\section*{Equilibrium line intensity and its temperature scaling}

\subsection*{Definitions and result}

Consider a dilute gas of $N$ identical molecules per unit volume (one isotopologue), in thermal equilibrium at temperature $T$ and free of static fields. Formulas are in SI units. Energies are written as wavenumbers, that is, divided by $hc$, and are measured from the lowest level of the molecule. A line joins a lower level of energy $E''$ and degeneracy $g''$ to an upper level of energy $E'=E''+\nu$ and degeneracy $g'$. The line has wavenumber $\nu$ and angular frequency $\omega_0=2\pi c\nu$; the running wavenumber of the spectrum is $\sigma$.

Each level is one angular-momentum multiplet combined with nuclear-spin states, on which the radiation is taken not to act. The Einstein coefficient $A$ is the rate at which a molecule in one upper sublevel decays spontaneously to all sublevels of the lower level together. By rotational invariance it is the same for every upper sublevel.

With the second radiation constant $c_2=hc/k_B=$ 1.4388 cm\,K, the probability of one sublevel of level $i$ is
\begin{equation}
p_i=\frac{e^{-c_2E_i/T}}{Q(T)},\qquad Q(T)=\sum_i g_i\,e^{-c_2E_i/T},
\label{eq:boltz}
\end{equation}
where the internal partition function $Q$ is assumed to converge. The two levels of the line have number densities $N''=Ng''p''$ and $N'=Ng'p'$, and
\begin{equation}
p''-p'=\frac{e^{-c_2E''/T}\,(1-e^{-x})}{Q(T)},\qquad x=\frac{c_2\nu}{T}.
\label{eq:dp}
\end{equation}

A weak unpolarised beam of spectral intensity $I(\sigma)$ is attenuated along its path $s$ according to $dI/ds=-\alpha(\sigma)I$. The coefficient $\alpha$ describes net absorption, that is, absorption less stimulated emission. The line intensity is the area that the line contributes to $\alpha$, per molecule:
\begin{equation}
S=\frac{1}{N}\int_{\rm line}\alpha(\sigma)\,d\sigma .
\label{eq:def}
\end{equation}
It is a cross-section times a wavenumber, has the dimension of length, and is quoted in cm per molecule. The width of the line is taken to be small compared with both $\nu$ and $T/c_2$. The result to be derived is
\begin{equation}
S(T)=\frac{A\,g'}{8\pi c\,\nu^2}\,
\frac{e^{-c_2E''/T}\left[1-e^{-c_2\nu/T}\right]}{Q(T)} .
\label{eq:S}
\end{equation}
A shift of the energy zero multiplies $e^{-c_2E''/T}$ and $Q$ by the same number, and a nuclear-spin weight common to all levels multiplies $g'$ and $Q$ by the same number. Neither changes $S$, provided that numerator and denominator follow one convention.

\subsection*{First derivation: rate balance and Planck's law}

Let $u(\sigma)$ be the energy density of the radiation per unit wavenumber, taken to be constant across the line. Three processes are postulated, with the following numbers of events per unit volume and time: absorption, $N''B_{\rm ab}u$; stimulated emission, $N'B_{\rm st}u$; and spontaneous emission, $N'A$. The three coefficients are properties of the molecule, independent of the temperature and of the radiation. Relations among them that are found in one situation therefore hold in any other.

Place the gas in a cavity with walls at the temperature $T$. The radiation then obeys Planck's law, which at the line reads
\begin{equation}
u_{\rm P}=\frac{8\pi hc\,\nu^3}{e^{x}-1}.
\label{eq:planck}
\end{equation}
This is the product of $8\pi\nu^2$ modes per unit volume and wavenumber, the photon energy $hc\nu$ and the mean occupation $1/(e^x-1)$. By the principle of detailed balance, the upward and downward radiative rates between the two levels are equal:
\begin{equation}
N''B_{\rm ab}u_{\rm P}=N'\left(A+B_{\rm st}u_{\rm P}\right).
\label{eq:balance}
\end{equation}
Equation~\eqref{eq:boltz} gives $N''/N'=(g''/g')e^x$. Divide Eq.~\eqref{eq:balance} by $N'$, insert this ratio and Eq.~\eqref{eq:planck}, and multiply by $e^x-1$:
\begin{equation}
8\pi hc\,\nu^3\left(\frac{g''}{g'}B_{\rm ab}\,e^x-B_{\rm st}\right)=A\,(e^x-1).
\end{equation}
The cavity may have any temperature, so this equation holds for every $x>0$. The coefficients of $e^x$ on the two sides must agree, and so must the constant terms. Hence
\begin{equation}
g''B_{\rm ab}=g'B_{\rm st},\qquad B_{\rm st}=\frac{A}{8\pi hc\,\nu^3}.
\label{eq:einstein}
\end{equation}

Now remove the cavity and send an unpolarised beam through a thin layer of the gas. Let its spectral intensity $I$ be constant across the line and too weak to change the populations. With the refractive index set to unity, the beam has the energy density $u=I/c$. Since the sublevels of each level are equally populated, the gas is isotropic, and the rates induced by unpolarised light do not depend on its direction. Cavity radiation is unpolarised light travelling in all directions, so the beam drives the same rates as cavity radiation of the same $u$.

Each absorption takes the energy $hc\nu$ from the beam, and each stimulated emission returns that energy to it. Spontaneous emission does not depend on $I$ and so does not enter $\alpha$. The net power removed per unit volume can be written once from the definition of $\alpha$ and once from the rates:
\begin{equation}
I\int_{\rm line}\alpha\,d\sigma
=hc\nu\left(N''B_{\rm ab}-N'B_{\rm st}\right)\frac{I}{c}.
\end{equation}
Cancelling $I$ and using Eqs.~\eqref{eq:def} and \eqref{eq:einstein} gives
\begin{equation}
NS=h\nu\left(N''B_{\rm ab}-N'B_{\rm st}\right)
=\frac{A\,g'}{8\pi c\,\nu^2}\left(\frac{N''}{g''}-\frac{N'}{g'}\right).
\label{eq:rate}
\end{equation}
The last bracket equals $N(p''-p')$, and Eq.~\eqref{eq:dp} turns Eq.~\eqref{eq:rate} into Eq.~\eqref{eq:S}. In this derivation the factor $1-e^{-x}$ arises because there are $e^{-x}$ stimulated emissions for each absorption.

\subsection*{Second derivation: linear response and the golden rule}

Here $S$ and $A$ are calculated separately from the electric dipole operator $\boldsymbol\mu$, whose matrix elements are then eliminated between them.

\paragraph{Absorption.} A classical field $F(t)$, polarised along $z$ and uniform over the molecule, adds $-\mu_zF(t)$ to the molecular Hamiltonian $H_0$. The density operator obeys
\begin{equation}
i\hbar\,\dot\rho=\left[H_0-\mu_zF(t),\,\rho\right].
\end{equation}
Label the individual eigenstates of $H_0$ by $a$ and $b$, and let $\hbar\omega_{ba}$ be the energy of $b$ less that of $a$. Before the field acts, $\rho$ is diagonal, with the elements $p_a$ of Eq.~\eqref{eq:boltz}. The correction of first order in $F$ satisfies
\begin{equation}
i\hbar\,\dot\rho^{(1)}_{ba}=\hbar\omega_{ba}\,\rho^{(1)}_{ba}
-F(t)\,(\mu_z)_{ba}\,(p_a-p_b).
\end{equation}
The equation is linear, so one complex Fourier component can be treated at a time. Take $F(t)=F_0e^{-i(\omega+i\eta)t}$, where a small $\eta>0$ switches the field on from the remote past. The solution that vanishes as $t\to-\infty$ is
\begin{equation}
\rho^{(1)}_{ba}=\frac{(\mu_z)_{ba}\,(p_a-p_b)}{\hbar\,(\omega_{ba}-\omega-i\eta)}\,F(t).
\end{equation}
For independent molecules the induced polarisation is $N\,{\rm Tr}(\rho^{(1)}\mu_z)=\varepsilon_0\chi F$, which defines the susceptibility
\begin{equation}
\chi(\omega)=\frac{N}{\varepsilon_0\hbar}\sum_{a,b}
\frac{(p_a-p_b)\,|(\mu_z)_{ba}|^2}{\omega_{ba}-\omega-i\eta}.
\label{eq:chi}
\end{equation}
For $|\chi|\ll1$ the complex refractive index is $1+\chi/2$. The amplitude of the wave then decays as $\exp(-\omega s\,{\rm Im}\,\chi/2c)$, and the intensity as its square, so that $\alpha=(\omega/c)\,{\rm Im}\,\chi$.

The imaginary part of $1/(\omega_{ba}-\omega-i\eta)$ is $\eta/[(\omega_{ba}-\omega)^2+\eta^2]$, which has area $\pi$ and tends to $\pi\delta(\omega-\omega_{ba})$ as $\eta\to0$. The line at $+\omega_0$ therefore comes from the terms with $a$ in the lower level and $b$ in the upper level, all of which have $p_a-p_b=p''-p'$. Define the line strength as the sum over those states,
\begin{equation}
D^2=\sum_{a\in{\rm lower}}\ \sum_{b\in{\rm upper}}|\boldsymbol\mu_{ba}|^2 .
\end{equation}
A sum over complete multiplets is unchanged by rotation, so each Cartesian component contributes $D^2/3$, and the two linear polarisations that make up the unpolarised beam are absorbed alike. The absorption coefficient of the line is then
\begin{equation}
\alpha=\frac{\pi N\omega_0D^2}{3\varepsilon_0\hbar c}\,(p''-p')\,\delta(\omega-\omega_0).
\end{equation}
Broadening is assumed to spread this area over a narrow interval without changing it, and to keep $|\chi|\ll1$ there. Integration with $d\sigma=d\omega/2\pi c$ gives
\begin{equation}
S=\frac{\omega_0D^2}{6\varepsilon_0\hbar c^2}\,(p''-p')
=\frac{2\pi^2\nu D^2}{3\varepsilon_0hc}\,(p''-p').
\label{eq:SD}
\end{equation}
Here the population difference, and with it the factor $1-e^{-x}$, comes from the commutator of $\mu_z$ with the equilibrium density operator.

\paragraph{Spontaneous emission.} Quantise the field in a volume $V$, and start with the molecule in an upper state $b$ and no photons. For a mode of angular frequency $\omega$ and unit polarisation vector $\mathbf e$, the dipole coupling to the state with one photon and the molecule in $a$ has the squared modulus $(\hbar\omega/2\varepsilon_0V)\,|\mathbf e\cdot\boldsymbol\mu_{ab}|^2$. For each polarisation there are $V\omega^2\,d\omega\,d\Omega/(2\pi c)^3$ modes in the interval $d\omega$ and the solid angle $d\Omega$.

The two polarisations are perpendicular to the direction of propagation $\hat{\mathbf k}$, and the angular average of $\hat k_i\hat k_j$ is $\delta_{ij}/3$. Consequently
\begin{equation}
\int d\Omega\sum_{\mathbf e}|\mathbf e\cdot\boldsymbol\mu_{ab}|^2
=\int d\Omega\left(|\boldsymbol\mu_{ab}|^2-|\hat{\mathbf k}\cdot\boldsymbol\mu_{ab}|^2\right)
=\frac{8\pi}{3}|\boldsymbol\mu_{ab}|^2 .
\end{equation}
Fermi's golden rule, which requires a decay rate small compared with $\omega_0$, gives
\begin{equation}
\Gamma_{b\to a}=\frac{2\pi}{\hbar^2}\,\frac{\hbar\omega_0}{2\varepsilon_0V}\,
\frac{V\omega_0^2}{(2\pi c)^3}\,\frac{8\pi}{3}|\boldsymbol\mu_{ab}|^2
=\frac{\omega_0^3\,|\boldsymbol\mu_{ab}|^2}{3\pi\varepsilon_0\hbar c^3}.
\end{equation}
The sum over $a$ is $A$, and the further sum over the $g'$ upper states is
\begin{equation}
g'A=\frac{\omega_0^3D^2}{3\pi\varepsilon_0\hbar c^3}
=\frac{16\pi^3\nu^3D^2}{3\varepsilon_0h}.
\label{eq:AD}
\end{equation}

\paragraph{Elimination.} Dividing Eq.~\eqref{eq:SD} by Eq.~\eqref{eq:AD} removes $D^2$, $\varepsilon_0$ and $h$:
\begin{equation}
\frac{S}{g'A}=\frac{p''-p'}{8\pi c\,\nu^2}.
\end{equation}
With Eq.~\eqref{eq:dp} this is again Eq.~\eqref{eq:S}.

\subsection*{Temperature scaling and the maximum}

The prefactor $Ag'/8\pi c\nu^2$ does not depend on temperature. It cancels between $T$ and a reference temperature $T_0$:
\begin{equation}
\frac{S(T)}{S(T_0)}=\frac{Q(T_0)}{Q(T)}\,
\exp\!\left[-c_2E''\left(\frac1T-\frac1{T_0}\right)\right]
\frac{1-e^{-c_2\nu/T}}{1-e^{-c_2\nu/T_0}} .
\label{eq:ratio}
\end{equation}
The function $Q$ and the two numbers $E''$ and $\nu$ thus suffice to carry a line intensity from one temperature to another. Logarithmic differentiation gives
\begin{equation}
\frac{d\ln S}{d\ln T}=\frac{c_2E''}{T}-n_{\rm eff}(T)-f(x),
\qquad f(x)=\frac{x}{e^x-1},
\label{eq:slope}
\end{equation}
where $n_{\rm eff}=d\ln Q/d\ln T$. By Eq.~\eqref{eq:boltz}, $n_{\rm eff}=c_2\langle E\rangle/T$, with $\langle E\rangle$ the mean internal energy. The slope therefore vanishes where
\begin{equation}
E''=\langle E\rangle+\frac{\nu}{e^x-1}.
\label{eq:max}
\end{equation}
Both terms on the right vanish as $T\to0$. The first cannot decrease with $T$, because $d\langle E\rangle/dT=c_2(\langle E^2\rangle-\langle E\rangle^2)/T^2$, and the second increases without bound. A line with $E''>0$ thus has a single maximum, at a temperature $T_{\max}$, while a line with $E''=0$ weakens at every temperature as the gas is heated.

Suppose now that $Q\propto T^n$ with a constant $n>0$ over the range considered, and that $c_2\nu\gg T$. In the limit of large $x$ the term $f(x)$ vanishes, and Eq.~\eqref{eq:slope} places the maximum at
\begin{equation}
T_*=\frac{c_2E''}{n}.
\label{eq:Tstar}
\end{equation}
The same conclusion follows without differentiation. In this limit $S\propto T^{-n}e^{-c_2E''/T}$, so that
\begin{equation}
\frac{S(T)}{S(T_*)}=\left(y\,e^{1-y}\right)^n,\qquad y=\frac{T_*}{T},
\end{equation}
and the inequality $e^{y-1}>y$ for $y\ne1$ makes this ratio less than one at every other temperature. Equation~\eqref{eq:Tstar} refers to the intensity per molecule. For an ideal gas at fixed pressure $N\propto1/T$, so the area $NS$ has $n+1$ in place of $n$ and peaks at $c_2E''/(n+1)$.

The effect of stimulated emission on Eq.~\eqref{eq:Tstar} can be bounded. Keep the power law but retain $f$, and call the position of the maximum $T_{\rm s}$. Equation~\eqref{eq:slope} gives $T_{\rm s}=T_*/[1+f(c_2\nu/T_{\rm s})/n]$, which is below $T_*$. The function $f$ decreases with $x$, since $1/f=\sum_{k\ge0}x^k/(k+1)!$ increases. Hence
\begin{equation}
\frac{T_*}{1+f(x_*)/n}<T_{\rm s}<T_*,\qquad x_*=\frac{c_2\nu}{T_*}=\frac{n\nu}{E''}.
\label{eq:bound}
\end{equation}
At the maximum, the condition $c_2\nu\gg T$ is therefore the condition $n\nu\gg E''$ on the line itself.

\subsection*{A model $\nu_3$ band at room temperature}

Take a model linear triatomic molecule without a centre of symmetry. It is a rigid rotor with independent harmonic vibrations, and each vibrational state carries the rotor levels $BJ(J+1)$, $J=0,1,\dots$, of degeneracy $2J+1$. The assumed parameters are the rotational constant $B=$ 0.42 cm$^{-1}$, a stretch at $\nu_1=$ 1300 cm$^{-1}$, a doubly degenerate bend at $\nu_2=$ 600 cm$^{-1}$, and a stretch at $\nu_3=$ 2220 cm$^{-1}$, which corresponds to a wavelength of 4.5 $\mu$m. The $\nu_3$ fundamental has an assumed transition moment $\mu_3=$ 0.25 D along the molecular axis. The numbers below belong to this model and are not data for N$_2$O or any other real gas.

The line R($J$) of this fundamental leads from $J$ to $J+1$, so that $E''=BJ(J+1)$, $\nu=\nu_3+2B(J+1)$ and $g'=2J+3$. With $\theta$ the angle between the molecular axis and $z$, the matrix elements of $\cos\theta$ between spherical harmonics give
\begin{equation}
D^2=3\mu_3^2\sum_{M=-J}^{J}\frac{(J+1)^2-M^2}{(2J+1)(2J+3)}=(J+1)\,\mu_3^2 ,
\end{equation}
and Eq.~\eqref{eq:AD} then gives $A$. For the rotational partition function we use the first two terms of the Euler--Maclaurin expansion in $c_2B/T$. With $x_k=c_2\nu_k/T$,
\begin{equation}
Q=\frac{T/c_2B+1/3}{(1-e^{-x_1})(1-e^{-x_2})^2(1-e^{-x_3})},
\label{eq:Qmodel}
\end{equation}
\begin{equation}
n_{\rm eff}=\frac{1}{1+c_2B/3T}+f(x_1)+2f(x_2)+f(x_3).
\end{equation}
At $T_0=$ 296 K the numerator of Eq.~\eqref{eq:Qmodel} differs from the direct rotor sum by the fraction 2.8 × 10⁻⁷, and $Q(T_0)=$ 549. The power law with $n=1$ is the limit $c_2B\ll T\ll c_2\nu_2$.

The table lists $S(T_0)$ from Eq.~\eqref{eq:S}, the ratio \eqref{eq:ratio} for $T_1=$ 400 K, the temperature $T_*$ for $n=1$, and $T_{\max}$ from Eq.~\eqref{eq:max} with the partition function \eqref{eq:Qmodel}.

\begin{center}
\begin{tabular}{lccccccc}
\hline
Line & $\nu$ & $E''$ & $A$ & $S(T_0)$ & $S(T_1)/S(T_0)$ & $T_*$ & $T_{\max}$\\
 & cm$^{-1}$ & cm$^{-1}$ & s$^{-1}$ & cm & & K & K\\
\hline
R(10) & 2229.2 & 46.2 & 104 & 9.28 × 10⁻¹⁹ & 0.680 & 66.5 & 66.7\\
R(20) & 2237.6 & 176.4 & 107 & 9.45 × 10⁻¹⁹ & 0.802 & 254 & 219\\
R(40) & 2254.4 & 688.8 & 111 & 1.54 × 10⁻¹⁹ & 1.53 & 991 & 520\\
\hline
\end{tabular}
\end{center}

For R(10), $T_*$ and $T_{\max}$ agree within one per cent. For R(20), Eq.~\eqref{eq:bound} limits the relative shift due to stimulated emission to 3.9 × 10⁻⁵, so the drop from $T_*$ to $T_{\max}$ comes from the vibrational factors of $Q$. For R(40), stimulated emission moves the maximum to $T_{\rm s}=$ 900 K, above the lower bound of 878 K, and the full partition function lowers it further to 520 K.

At $T_0$ the model has $n_{\rm eff}=$ 1.34. The slope \eqref{eq:slope} increases with $J$ along the R branch and changes sign between R(25) and R(26). On slight warming from $T_0$, the lines up to R(25) therefore weaken and the higher ones strengthen.

The full intensity, Eq.~\eqref{eq:S} with the partition function \eqref{eq:Qmodel}, is compared in the figure with its power-law limit, $Q=T/c_2B$ without stimulated emission, for the three lines of the table. The two nearly coincide in the cold gas, but the full intensity falls below the limit as the vibrations become populated. The maximum of R(10) is therefore hardly moved, whereas that of R(20) shifts from 254 K to 219 K and that of R(40) from 991 K to 520 K.

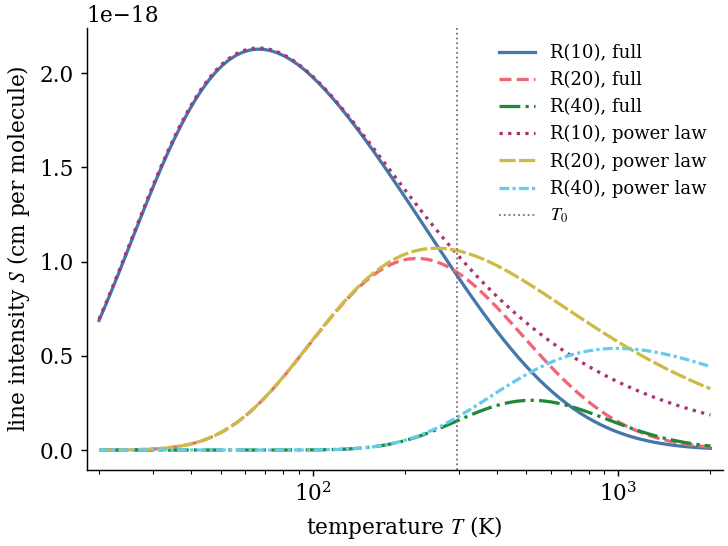

\subsection*{What each route assumes}

\paragraph{Both routes.} The molecules absorb independently, the refractive index is close to unity, the line is narrow, and the beam is unpolarised and leaves the populations unchanged. The sublevels of each level are equally populated. One temperature governs all internal degrees of freedom, as expressed by Eq.~\eqref{eq:boltz}. Equation~\eqref{eq:ratio} needs no further premise, whereas Eq.~\eqref{eq:Tstar} adds $Q\propto T^n$, $E''>0$ and $c_2\nu\gg T$ at the maximum.

\paragraph{The first route.} It postulates rate equations with three constant coefficients, including the existence of stimulated emission into the beam, and it takes Planck's law and detailed balance as given. It uses no form of the coupling between molecule and field, so Eq.~\eqref{eq:S} holds under these premises for magnetic dipole and electric quadrupole lines as well as for electric dipole lines. The value of $A$ remains an input. Equilibrium enters twice: in the cavity, to relate the coefficients, and in the sample, to fix $N''$ and $N'$. Equation~\eqref{eq:rate} precedes the second use and therefore also holds for non-thermal level populations with equally populated sublevels.

\paragraph{The second route.} It assumes electric dipole coupling, a response of first order in the field, $|\chi|\ll1$, and broadening that conserves the area of the line. For $A$ it assumes a quantised field in free space and the golden rule. It uses neither Planck's law nor a balance of rates, and it gives $S$ and $A$ separately in terms of $D^2$. Comparing the coefficients of $p''$ and $p'$ in Eq.~\eqref{eq:SD} with those in the first form of Eq.~\eqref{eq:rate} yields
\begin{equation}
g''B_{\rm ab}=g'B_{\rm st}=\frac{2\pi^2D^2}{3\varepsilon_0h^2c},
\end{equation}
and division of Eq.~\eqref{eq:AD} by this expression gives $A/B_{\rm st}=8\pi hc\nu^3$. For electric dipole lines the second route thus reproduces the relations \eqref{eq:einstein} without thermal radiation. The two routes share the free-space count of $8\pi\nu^2$ modes per unit volume and wavenumber, which enters the first through Planck's law and the second through the density of final states, and which is the origin of the factor $8\pi\nu^2$ in Eq.~\eqref{eq:S}.